# Boron pile-up ahead of a crystallisation front

**Premises and conventions.** An amorphous CoFeB film crystallises from one face. The front is planar, parallel to the film faces, and moves through the thickness at constant speed $v>0$. Cobalt and iron are treated together as one metal component. The symbol $c$ is the atomic fraction of boron. The total number of atoms per volume is the same in both phases, and boron moves by exchange with metal atoms, so that there is no net flow of material. In the amorphous phase boron has a constant diffusivity $D$; in the crystal it does not diffuse. Boron does not leave through either film face. The initial fraction is uniform and equal to $c_0$.

At the front, $c_{\rm crystal}=k\,c_{\rm amorphous}$ with constant $k$ and $0<k<1$. The coordinate $x$ is fixed in the film and starts at the face where crystallisation begins. The coordinate $z=x-vt$ is measured from the front into the amorphous side. Fluxes are divided by the total atomic density and therefore have the unit of a speed.

## Problem 1: Balance at a moving front

Derive the diffusion equation in the coordinate $z$ and the boundary condition at $z=0$.

### Solution

In the film frame, Fick's law gives the flux $J=-D\,\partial c/\partial x$, and conservation of boron gives

$$\left.\frac{\partial c}{\partial t}\right|_x=D\frac{\partial^2c}{\partial x^2}.$$

At fixed $x$, the coordinate $z$ decreases at the rate $v$. Hence

$$\left.\frac{\partial c}{\partial t}\right|_x=\left.\frac{\partial c}{\partial t}\right|_z-v\frac{\partial c}{\partial z},$$

and the equation in the front frame is

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}+v\frac{\partial c}{\partial z}.$$

Let $c_i$ be the amorphous-side fraction at the front. In a time $dt$ the front converts a layer of thickness $v\,dt$. This layer held boron in proportion to $c_i$ and retains it in proportion to $kc_i$. The difference must diffuse into the amorphous side:

$$-D\left.\frac{\partial c}{\partial z}\right|_{0}=v(1-k)c_i .$$

Since $k<1$, the gradient at the front is negative: boron is richest at the front.

## Problem 2: The steady profile

Let the amorphous side extend to $z\to\infty$, where $c\to c_0$ and $\partial c/\partial z\to0$. Find the time-independent profile and the composition of the crystal being formed.

### Solution

With $\partial c/\partial t=0$, one integration gives

$$D\frac{dc}{dz}+vc=\text{constant}=vc_0,$$

where the constant follows from the limit $z\to\infty$. At $z=0$ the boundary condition of Problem 1 turns the left side into

$$-v(1-k)c_i+vc_i=vkc_i .$$

Therefore

$$kc_i=c_0,\qquad c_i=\frac{c_0}{k}.$$

The crystal formed in the steady state has the original boron fraction $c_0$. The amorphous side at the front is richer by the factor $1/k$.

The first-order equation for $c-c_0$ has the solution $c-c_0=(c_i-c_0)e^{-vz/D}$. Inserting $c_i$ gives

$$\boxed{c(z)=c_0\left[1+\frac{1-k}{k}\,e^{-vz/D}\right]}$$

The decay length is $\delta=D/v$. Doubling the speed halves $\delta$ at fixed $D$ and $k$ and leaves $c_i$ unchanged.

## Problem 3: Stored boron and two necessary conditions

(a) Find the excess boron in the steady profile.

(b) Find the smallest $k$ for which the profile is a possible composition.

(c) Use the boron balance to find a lower bound on the front travel needed to store this excess.

### Solution

**(a)** Per film area, and divided by the total atomic density, the excess is

$$S=\int_0^\infty(c-c_0)\,dz=c_0\frac{1-k}{k}\,\frac{D}{v}.$$

It has the unit of a length.

**(b)** An atomic fraction cannot exceed 1. The largest value of the profile is $c_i=c_0/k$, so the condition is

$$k\ge c_0 .$$

For a smaller constant $k$, the stated premises admit no steady state.

**(c)** The excess in front of the crystal comes from the crystal already formed. After a travel $x$,

$$\int_0^x\left[c_0-c_{\rm crystal}(x')\right]dx'=\int_0^\infty(c-c_0)\,dz .$$

Since $c_{\rm crystal}\ge0$, the left side is at most $c_0x$. Storing the excess $S$ therefore requires

$$x\ge\frac{S}{c_0}=\frac{1-k}{k}\,\delta .$$

This condition is necessary. For $k=1/2$, Problem 4 gives the travel after which the profile lies within a chosen tolerance of the steady one.

## Problem 4: How the steady state is reached for $k=1/2$

Crystallisation starts at $t=0$ in a uniform amorphous half-space. Define

$$\zeta=\frac{vz}{D},\qquad \tau=\frac{v^2t}{D}=\frac{x}{\delta},\qquad w=\frac{c-c_0}{c_0},$$

where $x=vt$ is the front travel. Show that for $k=1/2$

$$w(\zeta,\tau)=\frac12\left[e^{-\zeta}\,\mathrm{erfc}\!\left(\frac{\zeta-\tau}{2\sqrt\tau}\right)-\mathrm{erfc}\!\left(\frac{\zeta+\tau}{2\sqrt\tau}\right)\right],$$

and bound its distance from the steady profile.

### Solution

**Equation and conditions.** In the scaled variables, Problem 1 with $k=1/2$ reads

$$w_\tau=w_{\zeta\zeta}+w_\zeta,\qquad w_\zeta(0,\tau)=-\tfrac12\left[1+w(0,\tau)\right],\qquad w(\zeta,0)=0 .$$

**Differential equation.** The function $f(\xi,\tau)=\mathrm{erfc}[\xi/(2\sqrt\tau)]$ obeys $f_\tau=f_{\xi\xi}$.

- For $A=f(\zeta+\tau,\tau)$ the chain rule gives $A_\tau=A_{\zeta\zeta}+A_\zeta$, which is the required equation.
- For $B=f(\zeta-\tau,\tau)$ it gives $B_\tau=B_{\zeta\zeta}-B_\zeta$. Direct differentiation gives $(e^{-\zeta}B)_{\zeta\zeta}+(e^{-\zeta}B)_\zeta=e^{-\zeta}(B_{\zeta\zeta}-B_\zeta)$, so $e^{-\zeta}B$ also obeys the required equation.

The equation is linear, so $w=(e^{-\zeta}B-A)/2$ obeys it.

**Boundary condition.** Differentiating $w$ produces two Gaussian terms. They cancel because

$$\zeta+\frac{(\zeta-\tau)^2}{4\tau}=\frac{(\zeta+\tau)^2}{4\tau}.$$

What remains is

$$w_\zeta=-\frac12e^{-\zeta}\,\mathrm{erfc}\!\left(\frac{\zeta-\tau}{2\sqrt\tau}\right).$$

At the front, $w(0,\tau)=\mathrm{erf}(\sqrt\tau/2)$ and $w_\zeta(0,\tau)=-\frac12[1+\mathrm{erf}(\sqrt\tau/2)]$. The boundary condition is satisfied.

**Initial condition.** For $\zeta>0$ and $\tau\to0$, both arguments of erfc tend to $+\infty$, so $w\to0$.

**Uniqueness.** Let $g$ be the difference of two solutions that decay, with their derivatives, fast enough for the following integrals to exist. Then $g_\zeta(0)=-g(0)/2$, and integration by parts gives

$$\frac{d}{d\tau}\int_0^\infty\frac{g^2}{2}\,d\zeta=\frac{g(0)^2}{2}-\frac{g(0)^2}{2}-\int_0^\infty g_\zeta^2\,d\zeta\le0 .$$

The integral of $g^2$ starts at zero and cannot be negative. Hence $g=0$.

**Distance from the steady state.** For $k=1/2$ the steady profile is $w=e^{-\zeta}$. Let $d=e^{-\zeta}-w$. The formula for $w_\zeta$ gives

$$d_\zeta=-\frac12e^{-\zeta}\,\mathrm{erfc}\!\left(\frac{\tau-\zeta}{2\sqrt\tau}\right)<0 .$$

Since $d\to0$ as $\zeta\to\infty$, $d$ is positive and largest at the front:

$$0<d(\zeta,\tau)\le \mathrm{erfc}\!\left(\frac{\sqrt\tau}{2}\right).$$

If the whole profile is to lie within $\varepsilon c_0$ of the steady one, the front must travel at least

$$x_\varepsilon=4y_\varepsilon^2\,\delta,\qquad \mathrm{erfc}(y_\varepsilon)=\varepsilon .$$

The enrichment rises towards the steady profile from below, and the remaining gap is always largest at the front. The curves show $w$ against $\zeta$ for $k=1/2$ after front travels of $\delta/4$, $\delta$ and $4\delta$, together with the steady profile $e^{-\zeta}$.

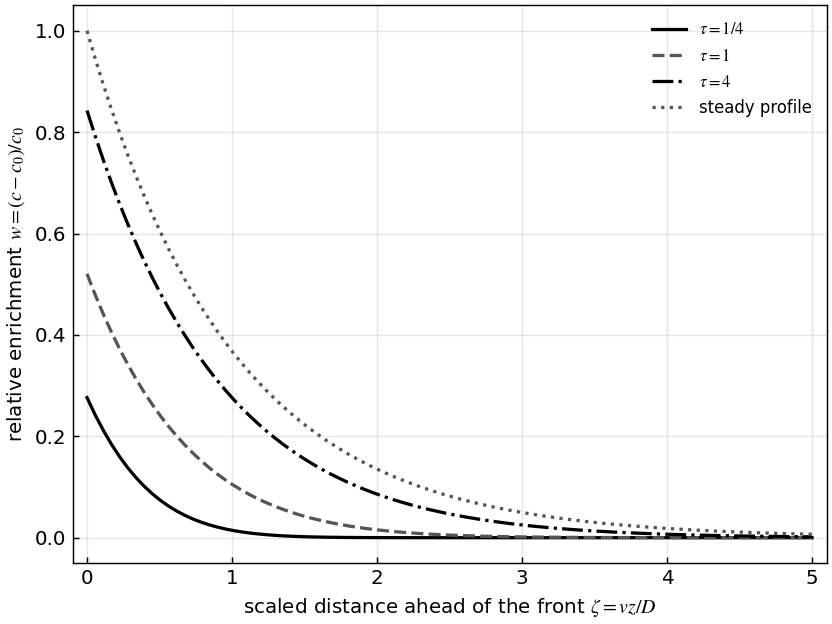

**Check by the boron balance.** The crystal formed at $x$ has $c_{\rm crystal}=\frac12c_0[1+\mathrm{erf}(\sqrt{x/\delta}/2)]$. With $x=4y^2\delta$, its total deficit is

$$\int_0^\infty(c_0-c_{\rm crystal})\,dx=4c_0\delta\int_0^\infty y\,\mathrm{erfc}(y)\,dy=c_0\delta .$$

This equals $S$ of Problem 3 for $k=1/2$.

## Problem 5: A thick CoFeB test film

A model CoFeB film has 20 at% boron and a thickness $L=$ 200 nm. Assumed parameters are $k=$ 0.5, $D=$ 5 nm²/s and $v=$ 1 nm/s.

(a) Check that a steady state is allowed, and find the boron fraction at the front and the decay length.

(b) Tabulate the steady profile and find the stored excess.

(c) Find the front positions for which the film counts as long enough, with a tolerance $\varepsilon=$ 0.01. Two criteria are adopted. The half-space profile must lie within $\varepsilon c_0$ of the steady one. The excess that the half-space profile places beyond the far film face must be at most $\varepsilon S$.

### Solution

**(a)** Problem 3 requires $k\ge c_0$, that is, $k$ of at least 20 %. The assumed $k$ meets this condition. The steady values are

$$c_i=\frac{c_0}{k}=40\ \text{at\%},\qquad \delta=\frac Dv=5\ \text{nm}.$$

The first crystal to form has $kc_0=$ 10 at% boron. As the steady state is approached, the boron fraction of newly formed crystal rises towards 20 at%.

**(b)** The boxed formula of Problem 2 gives:

| Distance ahead of the front (nm) | Boron in the amorphous side (at%) |
|---:|---:|
| 0 | 40 |
| 5 | 27.4 |
| 10 | 22.7 |
| 20 | 20.4 |

The enrichment $c-c_0$ falls to half its front value at $z=\delta\ln2=$ 3.47 nm.

The stored excess is $S=$ 1 nm. Dividing by $c_0$ shows that it equals all the boron originally held in a film layer 5 nm thick. By Problem 3(c), this thickness is also the lower bound on the travel needed to store $S$.

**(c)** For the first criterion, $\mathrm{erfc}(y_\varepsilon)=\varepsilon$ gives $y_\varepsilon=$ 1.82, and the required travel is

$$x_\varepsilon=4y_\varepsilon^2\delta=66.3\ \text{nm}.$$

For the second criterion, let $b=L-x$ be the amorphous thickness that remains. Problem 4 gives $w<e^{-\zeta}$, so the excess beyond the far face is less than

$$c_0\int_b^\infty e^{-z/\delta}\,dz=S\,e^{-b/\delta}.$$

It is sufficient that

$$b\ge\delta\ln\frac1\varepsilon=23.0\ \text{nm}.$$

Both criteria are met while the front lies between

$$x=66.3\ \text{nm}\qquad\text{and}\qquad x=L-\delta\ln\frac1\varepsilon=177\ \text{nm}.$$

In this interval the boron profile ahead of the front is, under the stated premises and criteria,

$$c(z)=c_0\left[1+\frac{1-k}{k}e^{-vz/D}\right],$$

with a front value of 40 at% and a decay length of 5 nm. These numbers belong to the model with the assumed $k$, $D$ and $v$.